\section*{Does phosphorus keep the same SiGe/Si segregation ratio at high doping?}

Phosphorus is annealed to equilibrium across a SiGe layer (layer 1) and a Si layer (layer 2). At low doping the ratio of the two concentrations is $C_1/C_2=m_i$. Does this ratio still hold when the donors outnumber the intrinsic carriers in both layers? If it changes, can the layer that holds more phosphorus change too?

\section*{Answer}

The ratio changes from $m_i$ at low doping to $\sqrt{m_i\,n_{i1}/n_{i2}}$ when both layers are extrinsic, and the preferred layer can change with it. Here $n_{ij}$ is the intrinsic carrier concentration of layer $j$ at the anneal temperature. The five problems below build this up from the following premises.

\begin{itemize}
\item The temperature $T$ is uniform, and both the phosphorus ions and the electrons are in equilibrium across the interface.
\item Phosphorus is dilute, fully ionized and singly positive. It is the sole dopant.
\item Electrons and holes obey Boltzmann statistics, so $np=n_{ij}^2$ in layer $j$.
\item Composition and strain are fixed and uniform within each layer. Doping changes neither $n_{ij}$ nor the standard chemical potential of the ion.
\item Each layer has a neutral region outside the space charge at the interface. $C_j$, $n_j$ and $\phi_j$ are the donor concentration, electron concentration and electrostatic potential there.
\end{itemize}

The elementary charge is $q>0$, and $r=n_{i1}/n_{i2}$.

\subsection*{Problem 1: What is conserved across the interface?}

Find a relation between $C_1,n_1$ and $C_2,n_2$ that does not contain the electrostatic potential.

\textbf{Solution.} The electrochemical potential of the dilute ion in layer $j$ is
\begin{equation}
\bar\mu_D=\mu_j+k_BT\ln\frac{C_j}{C_0}+q\phi_j ,
\label{ion}
\end{equation}
where $\mu_j$ is its standard chemical potential and $C_0$ a common reference concentration. For the electrons, let $\varepsilon_j$ be the intrinsic level of the layer at $\phi_j=0$. Boltzmann statistics give the Fermi level
\begin{equation}
E_F=\varepsilon_j-q\phi_j+k_BT\ln\frac{n_j}{n_{ij}} .
\label{electron}
\end{equation}
In equilibrium $\bar\mu_D$ and $E_F$ each have the same value in both layers, and so does their sum. The potential cancels in the sum, because an ion and an electron together are neutral:
\begin{equation}
\mu_1+\varepsilon_1+k_BT\ln\frac{C_1n_1}{C_0n_{i1}}
=\mu_2+\varepsilon_2+k_BT\ln\frac{C_2n_2}{C_0n_{i2}} .
\end{equation}
Solving for the ratio of the products gives
\begin{equation}
\frac{C_1n_1}{C_2n_2}=r\,A,\qquad
A=\exp\!\left[-\frac{(\mu_1+\varepsilon_1)-(\mu_2+\varepsilon_2)}{k_BT}\right].
\label{product}
\end{equation}
By the premises, $A$ does not depend on the doping.

\subsection*{Problem 2: What does the low-doping ratio measure?}

Express $A$ through the intrinsic segregation coefficient $m_i$, the value of $C_1/C_2$ when $C_j\ll n_{ij}$ in both layers.

\textbf{Solution.} In the neutral region the electrons balance the holes and the donors:
\begin{equation}
n_j-\frac{n_{ij}^2}{n_j}=C_j .
\label{neutral}
\end{equation}
As $C_j/n_{ij}\to0$, this gives $n_j\to n_{ij}$. The left side of \eqref{product} then becomes $r\,C_1/C_2$, so $C_1/C_2\to A$. Hence $A=m_i$, and at every doping level covered by the premises
\begin{equation}
\boxed{\frac{C_1n_1}{C_2n_2}=m_i\,\frac{n_{i1}}{n_{i2}}}
\label{main}
\end{equation}

\subsection*{Problem 3: What happens when both layers are extrinsic?}

Find $C_1/C_2$ for $C_j\gg n_{ij}$ in both layers, and explain the change through the electrostatic potential.

\textbf{Solution.} Equation \eqref{neutral} now gives $n_j/C_j\to1$. The left side of \eqref{main} becomes $(C_1/C_2)^2$, so the extrinsic segregation coefficient is
\begin{equation}
\boxed{m_e=\sqrt{m_i\,\frac{n_{i1}}{n_{i2}}}}
\label{extrinsic}
\end{equation}

To see the cause, let $\Delta$ be the amount by which $q(\phi_1-\phi_2)$ exceeds its low-doping value. Equality of \eqref{ion} in the two layers gives
\begin{equation}
\frac{C_1}{C_2}=m_i\,e^{-\Delta/k_BT},
\label{shift}
\end{equation}
and equality of \eqref{electron} gives $n_1/n_2=r\,e^{\Delta/k_BT}$. When both layers are extrinsic, neutrality makes these two ratios equal, so
\begin{equation}
\Delta=\frac{k_BT}{2}\ln\frac{m_i}{r}.
\label{delta}
\end{equation}
If $m_i<r$, then $\Delta$ is negative. The potential of layer 1 has dropped relative to layer 2, and this draws positive donors into layer 1.

\subsection*{Problem 4: How do the two limits join?}

Find $k=C_1/C_2$ at any doping level, and the direction in which it moves as the doping rises.

\textbf{Solution.} Multiplying \eqref{neutral} by $n_j$ gives $C_jn_j=n_j^2-n_{ij}^2$. With $\nu_j=n_j/n_{ij}$, equation \eqref{main} becomes
\begin{equation}
\nu_1^2-1=\frac{m_i}{r}\,(\nu_2^2-1).
\end{equation}
Equation \eqref{main} also reads $k=m_i\nu_2/\nu_1$. Eliminating $\nu_1$ gives
\begin{equation}
k=\frac{m_i\,\nu_2}{\sqrt{1+\dfrac{m_i}{r}(\nu_2^2-1)}},
\qquad
\nu_2=\frac{C_2}{2n_{i2}}+\sqrt{\frac{C_2^2}{4n_{i2}^2}+1}.
\label{general}
\end{equation}
For $\nu_2\to1$ this returns $m_i$, and for $\nu_2\to\infty$ it returns $\sqrt{m_i r}$. Between the limits,
\begin{equation}
\frac{d(k^2)}{d(\nu_2^2)}=
\frac{m_i^2\,(1-m_i/r)}{\left[1+(m_i/r)(\nu_2^2-1)\right]^2}.
\end{equation}
Since $\nu_2$ grows with $C_2$, the ratio $k$ rises steadily with doping if $m_i<r$ and falls steadily if $m_i>r$. If $m_i=r$, it stays at $m_i$.

This also settles when the preferred layer changes from 2 to 1. It does so if $m_i<1$ and $m_ir>1$, because $k$ then starts below 1 and ends above 1. These conditions imply $r>1>m_i$, so $k$ rises and crosses 1 once. Setting $k=1$ in \eqref{general} locates the crossing:
\begin{equation}
\nu_2^2=\frac{r/m_i-1}{m_ir-1},\qquad
\frac{C_2}{n_{i2}}=\nu_2-\frac1{\nu_2}.
\label{crossing}
\end{equation}

\subsection*{Problem 5: Phosphorus between SiGe and Si}

Apply the result to a model SiGe/Si stack annealed at 1100 K. Assume a SiGe band gap smaller than that of Si by 0.15 eV at this temperature, equal products $N_cN_v$ of the effective densities of states in the two layers, and an intrinsic coefficient $m_i=0.6$. Find the extrinsic coefficient, the potential shift and the doping at which the preferred layer changes.

\textbf{Solution.} From $n_{ij}^2=N_cN_v\,e^{-E_{gj}/k_BT}$ with equal prefactors,
\begin{equation}
r=\frac{n_{i1}}{n_{i2}}=\exp\!\left(\frac{E_{g2}-E_{g1}}{2k_BT}\right)=2.21.
\end{equation}
Equation \eqref{extrinsic} then gives
\begin{equation}
m_e=\sqrt{m_ir}=1.15.
\end{equation}
At low doping the SiGe holds less phosphorus than the Si. When both layers are extrinsic it holds more. Using $m_i$ in the extrinsic limit would make $C_1/C_2$ too small by a factor of 1.92.

By \eqref{delta}, the potential energy of a donor ion in SiGe relative to Si is lower in the extrinsic limit than at low doping by 61.7 meV. Inserting this shift in \eqref{shift} reproduces $m_e$.

Equation \eqref{general} gives the values between the limits:

\begin{center}
\begin{tabular}{cc}
$C_2/n_{i2}$ in Si & $C_1/C_2$ (SiGe/Si)\\
\hline
$\to 0$ & 0.6\\
0.1 & 0.622\\
1 & 0.809\\
10 & 1.14\\
$\to\infty$ & 1.15
\end{tabular}
\end{center}

By \eqref{crossing}, the two layers hold equal concentrations at $C_2/n_{i2}=2.53$. Below this doping the phosphorus prefers the Si, and above it the SiGe. These numbers belong to the model, since they rest on the assumed gap difference, density-of-states products and $m_i$.

Nearly all of the rise from $m_i$ to $m_e$ falls between $C_2/n_{i2}=0.1$ and 10, as the plot of \eqref{general} against the doping of the Si shows. The temperature is held at 1100 K, the gap difference at 0.15 eV and $m_i$ at 0.6. The curve crosses the line of equal concentrations once, within this range, and flattens towards its two limits on either side.

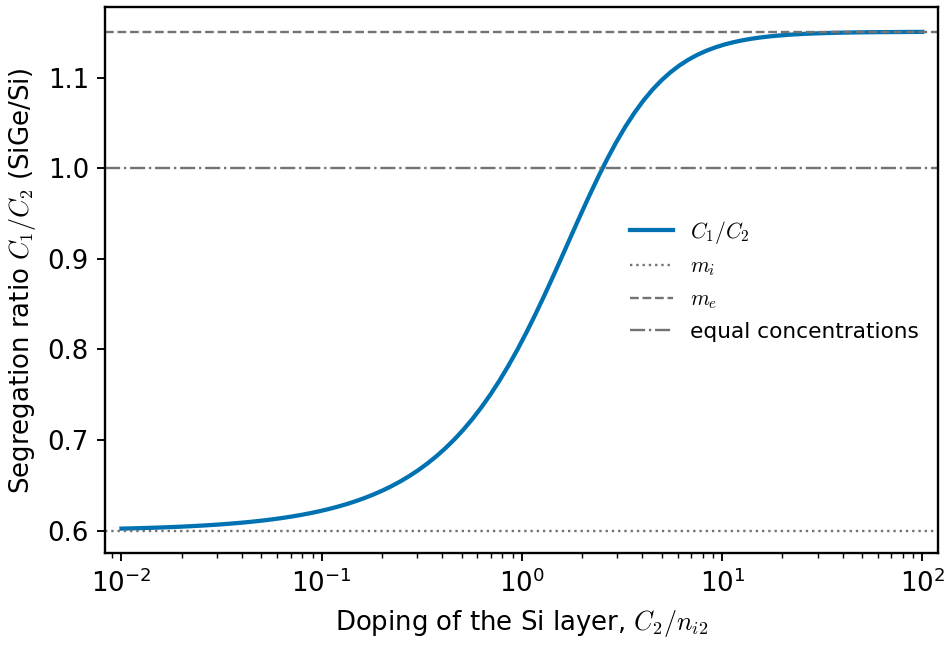

So a segregation coefficient measured at low doping carries over to high doping through the factor $\sqrt{r/m_i}$. For an acceptor, with the same premises and the ion's charge reversed, the hole concentration $p_j$ replaces $n_j$ in \eqref{main}, and both limits keep their form.